\section*{How CPMG coherence time grows with the number of pulses}

Consider a spin in a silicon quantum dot that dephases because electric fluctuations shift its Larmor frequency. For a noise spectrum proportional to $1/|\omega|^{a}$, we derive how the $1/e$ time depends on the number $N$ of refocusing pulses. Cover the lines below each \textbf{Predict} prompt and answer it before reading on.

\subsection*{Premises and conventions}

In the frame rotating at the mean Larmor frequency, the Hamiltonian between pulses is
\begin{equation}
H(t)=\frac{\hbar}{2}\,\beta(t)\,\sigma_z ,
\end{equation}
where $\beta$ is an angular-frequency shift. The premises are:
\begin{itemize}
\item $\beta$ is a stationary Gaussian process with zero mean, and there is no other source of decoherence.
\item The $\pi$ pulses are instantaneous and free of error.
\item The two-sided spectrum is
\begin{equation}
S(\omega)=\int_{-\infty}^{\infty}\langle\beta(t)\beta(0)\rangle e^{i\omega t}\,dt=\frac{\Gamma^{1+a}}{|\omega|^{a}},\qquad 0<a<3 .
\label{spectrum}
\end{equation}
\end{itemize}
The rate $\Gamma$ sets the noise strength. To give $\beta$ a finite variance, first restrict the spectrum to a finite band that excludes $\omega=0$. Then let the band expand to all nonzero frequencies in the dephasing integral, whose convergence is shown in Step 3.

The sequence lasts a time $T$. Its pulses stand at
\begin{equation}
t_j=\left(j-\tfrac12\right)\tau,\qquad j=1,\dots,N,\qquad \tau=\frac{T}{N}.
\end{equation}

\subsection*{Step 1: From phase to spectrum}

Each $\pi$ pulse reverses the sign with which $\beta$ adds to the phase. Let $y(t)=1$ before the first pulse, let it change sign at every pulse, and set it to zero outside $[0,T]$. The accumulated phase is $\phi=\int_0^T y(t)\beta(t)\,dt$.

\textbf{Predict:} what is the average of $e^{i\phi}$?

A linear functional of a Gaussian process is a Gaussian variable, so the coherence is
\begin{equation}
W(T)=\langle e^{i\phi}\rangle=e^{-\chi},\qquad \chi=\tfrac12\langle\phi^2\rangle .
\end{equation}
Insert the inverse transform of $S$ into $\langle\phi^2\rangle$, and define $Y(\omega)=\int y(t)e^{i\omega t}dt$. Both $S$ and $|Y|^2$ are even, hence
\begin{equation}
\chi=\frac{1}{2\pi}\int_0^\infty S(\omega)\,|Y(\omega)|^2\,d\omega .
\label{chi}
\end{equation}

\subsection*{Step 2: The filter}

Divide the sequence into $N$ blocks of length $\tau$, each with a pulse at its centre. In the first block $y$ is $+1$ and then $-1$. The next block has the opposite signs, and so on.

\textbf{Predict:} into which two factors does $Y$ split?

It splits into the transform of one block and an alternating sum over blocks. One block gives
\begin{equation}
\int_0^{\tau/2}e^{i\omega t}dt-\int_{\tau/2}^{\tau}e^{i\omega t}dt
=-\frac{4i}{\omega}\,e^{i\omega\tau/2}\sin^2\frac{\omega\tau}{4}.
\end{equation}
With $x=\omega\tau$, the geometric sum over blocks has the squared modulus
\begin{equation}
D_N(x)=\left|\sum_{k=0}^{N-1}(-1)^k e^{ikx}\right|^2
=\frac{\sin^2[N(x+\pi)/2]}{\cos^2(x/2)} .
\label{comb}
\end{equation}
Therefore
\begin{equation}
|Y|^2=\tau^2\,\frac{16\sin^4(x/4)}{x^2}\,D_N(x).
\end{equation}
This form holds for even and odd $N$.

\subsection*{Step 3: Take the time out of the integral}

Substitute the filter and the spectrum into \eqref{chi}, with $\omega=x/\tau$:
\begin{equation}
\chi=(\Gamma\tau)^{1+a}J_N,\qquad
J_N=\frac{1}{2\pi}\int_0^\infty h_a(x)D_N(x)\,dx,\qquad
h_a(x)=\frac{16\sin^4(x/4)}{x^{2+a}} .
\label{JN}
\end{equation}
The integral converges. Near zero $h_a\le x^{2-a}/16$, which is integrable for $a<3$. At large $x$ the integrand is at most $16N^2x^{-2-a}$.

The number $J_N$ does not depend on $T$. The condition $\chi=1$ thus gives, for every $N$,
\begin{equation}
T_N=\frac{N}{\Gamma}\,J_N^{-1/(1+a)} .
\label{TN}
\end{equation}

\textbf{Predict:} if $J_N$ grows in proportion to $N$, which power of $N$ remains?

The power is $1-1/(1+a)=a/(1+a)$. It remains to prove the proportionality and find its coefficient.

\subsection*{Step 4: The comb at large $N$}

At $x=\pi,3\pi,5\pi,\dots$ all terms in \eqref{comb} add in phase, and $D_N=N^2$. Over one period, the cross terms of the squared sum integrate to zero, so
\begin{equation}
\int_{\rm period}D_N(x)\,dx=2\pi N .
\label{period}
\end{equation}

First take $0<x<\pi/2$. There $D_N\le 1/\cos^2(\pi/4)=2$, and $h_a$ is integrable. This part of $J_N$ stays bounded, and its share of $J_N/N$ tends to zero.

Next fold the remaining range onto the single period $\pi/2\le x<5\pi/2$. Because $D_N$ is periodic, its weight there is
\begin{equation}
H(x)=\sum_{k=0}^{\infty}h_a(x+2\pi k).
\end{equation}
The bound $h_a\le16x^{-2-a}$ makes this series converge uniformly to a bounded continuous function. The kernel $D_N/(2\pi N)$ is nonnegative and has unit integral over the period. Outside any fixed neighbourhood of $x=\pi$ it tends uniformly to zero, since $D_N\le1/\cos^2(x/2)$. It therefore selects the value of $H$ at $\pi$:
\begin{equation}
\lim_{N\to\infty}\frac{J_N}{N}=H(\pi)=\sum_{k=0}^{\infty}h_a\big((2k+1)\pi\big).
\end{equation}

\textbf{Predict:} what is $\sin^4(x/4)$ at these points?

It is $1/4$ at each of them. The limit is
\begin{equation}
c_a=\frac{4}{\pi^{2+a}}\sum_{k=0}^{\infty}\frac{1}{(2k+1)^{2+a}}
=\frac{4\left(1-2^{-2-a}\right)\zeta(2+a)}{\pi^{2+a}} .
\label{ca}
\end{equation}
The last form follows by removing the even terms from the series for $\zeta(2+a)$.

\subsection*{Step 5: The scaling law}

Insert $J_N\sim c_aN$ into \eqref{TN}:
\begin{equation}
\boxed{\;T_N\sim\frac{c_a^{-1/(1+a)}}{\Gamma}\,N^{a/(1+a)},\qquad N\to\infty\;}
\label{law}
\end{equation}
At fixed $N$, \eqref{JN} also gives the decay shape $W(T)=\exp[-(T/T_N)^{1+a}]$.

The lines grow steeper as $a$ increases, so extra pulses lengthen the coherence time most for the noise that falls fastest with frequency. Plotted is the large-$N$ law \eqref{law} for $\Gamma T_N$ against $N$, with $a$ fixed at $1/2$, 1 and 2. On the logarithmic axes the slopes are $a/(1+a)$, that is $1/3$, $1/2$ and $2/3$.

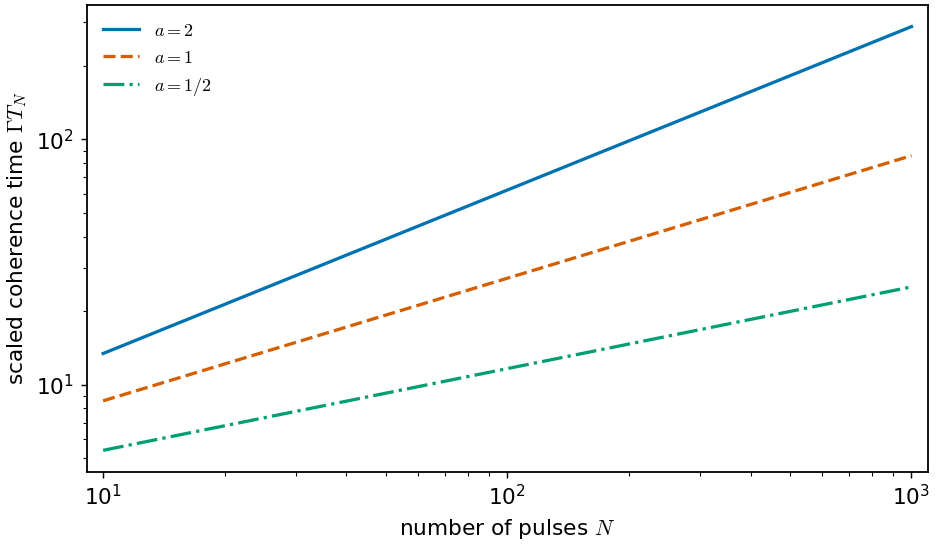

\textbf{Check yourself with $a=2$.} Let $V(t)=\int_0^t y(t')\,dt'$. Then $|Y|^2/\omega^2$ is the squared modulus of the transform of $V$, and Parseval's theorem turns \eqref{chi} into $\chi=\tfrac12\Gamma^3\int_0^T V^2dt$. In each block $|V|$ is a triangle of height $\tau/2$, so the integral of $V^2$ over a block is $\tau^3/12$. Hence $J_N=N/24$ for every $N$. Equation \eqref{ca} gives the same coefficient, because $\zeta(4)=\pi^4/90$.

\subsection*{Step 6: Finite $N$ for $a=1$}

For $1/f$ noise, $J_N$ can be found without the limit. In units of $\tau$, let $s_i$ be the positions where $y$ jumps, including both ends, and let $d_i$ be the jumps. Integrating $Y$ by parts gives
\begin{equation}
J_N=\frac{1}{2\pi}\int_0^\infty\frac{P(x)}{x^3}\,dx,\qquad
P(x)=\sum_{i,j}d_id_j\cos(xs_{ij}),\quad s_{ij}=|s_i-s_j| .
\end{equation}
Since $y$ vanishes outside the sequence and has zero integral, $\sum_i d_i=0$ and $\sum_i d_is_i=0$. Thus $P=O(x^4)$ near zero.

\textbf{Predict:} how can the factor $1/x^3$ be reduced to $1/x$?

Integrate by parts twice. The boundary terms vanish, and the integral becomes $\tfrac12\int_0^\infty P''(x)\,dx/x$. The two moment conditions also give $\sum_{i,j}d_id_js_{ij}^2=0$. For coefficients with $\sum_i b_i=0$, Frullani's integral reads $\int_0^\infty\sum_i b_i\cos(s_ix)\,dx/x=-\sum_i b_i\ln s_i$. Consequently
\begin{equation}
J_N=\frac{1}{4\pi}\sum_{i\ne j}d_id_j\,s_{ij}^2\ln s_{ij} .
\end{equation}
The end jumps are $1$ and $(-1)^{N+1}$, and the pulse jumps are $2(-1)^j$. Grouping pairs by distance yields
\begin{equation}
\begin{aligned}
J_N=\frac{1}{2\pi}\Big[&4\sum_{m=1}^{N-1}(-1)^m(N-m)m^2\ln m\\
&+4\sum_{m=1}^{N}(-1)^m\left(m-\tfrac12\right)^2\ln\left(m-\tfrac12\right)-(-1)^NN^2\ln N\Big].
\end{aligned}
\label{finite}
\end{equation}
For one pulse this is $J_1=\ln2/(2\pi)$.

\subsection*{Numerical illustration: enriched Si/SiGe}

Consider a model spin qubit in enriched Si/SiGe. Its nuclear noise is set to zero, and its charge noise obeys the premises above with $a=1$. The one-pulse echo time is assumed to be $T_1=$ 0.1 ms. From \eqref{TN},
\begin{equation}
\Gamma=\frac{1}{T_1}\sqrt{\frac{2\pi}{\ln2}},
\end{equation}
which equals 30.1 ms$^{-1}$. The large-$N$ coefficient is $c_1=$ 0.136.

\textbf{Predict:} by what factor does the large-$N$ law lengthen the coherence time when the pulse number rises a hundredfold?

The factor is 10, because the exponent is $1/2$. The table compares $T_N$ from \eqref{TN} and \eqref{finite} with the law \eqref{law}. For $N>1$, its last column is the frequency $N/(2T_N)$ of the first comb peak, $\omega=\pi/\tau$, at the $1/e$ time. A single pulse has no comb peak, since $D_1(x)=1$ for all $x$.

\begin{center}
\begin{tabular}{rrrr}
$N$ & $T_N$ (ms) & large-$N$ law (ms) & first peak (kHz)\\
\hline
1 & 0.1 & 0.0902 & --\\
10 & 0.288 & 0.285 & 17.4\\
100 & 0.902 & 0.902 & 55.4\\
1000 & 2.85 & 2.85 & 175
\end{tabular}
\end{center}

The logarithmic slope of $T_N$ is 0.459 over the first decade of $N$ and 0.4997 over the last, approaching $1/2$. In the large-$N$ sum \eqref{ca}, the first comb peak supplies 95.1\% of the dephasing.

With 1000 pulses, the model qubit's $1/e$ time is 2.85 ms, which is 28.5 times its echo time.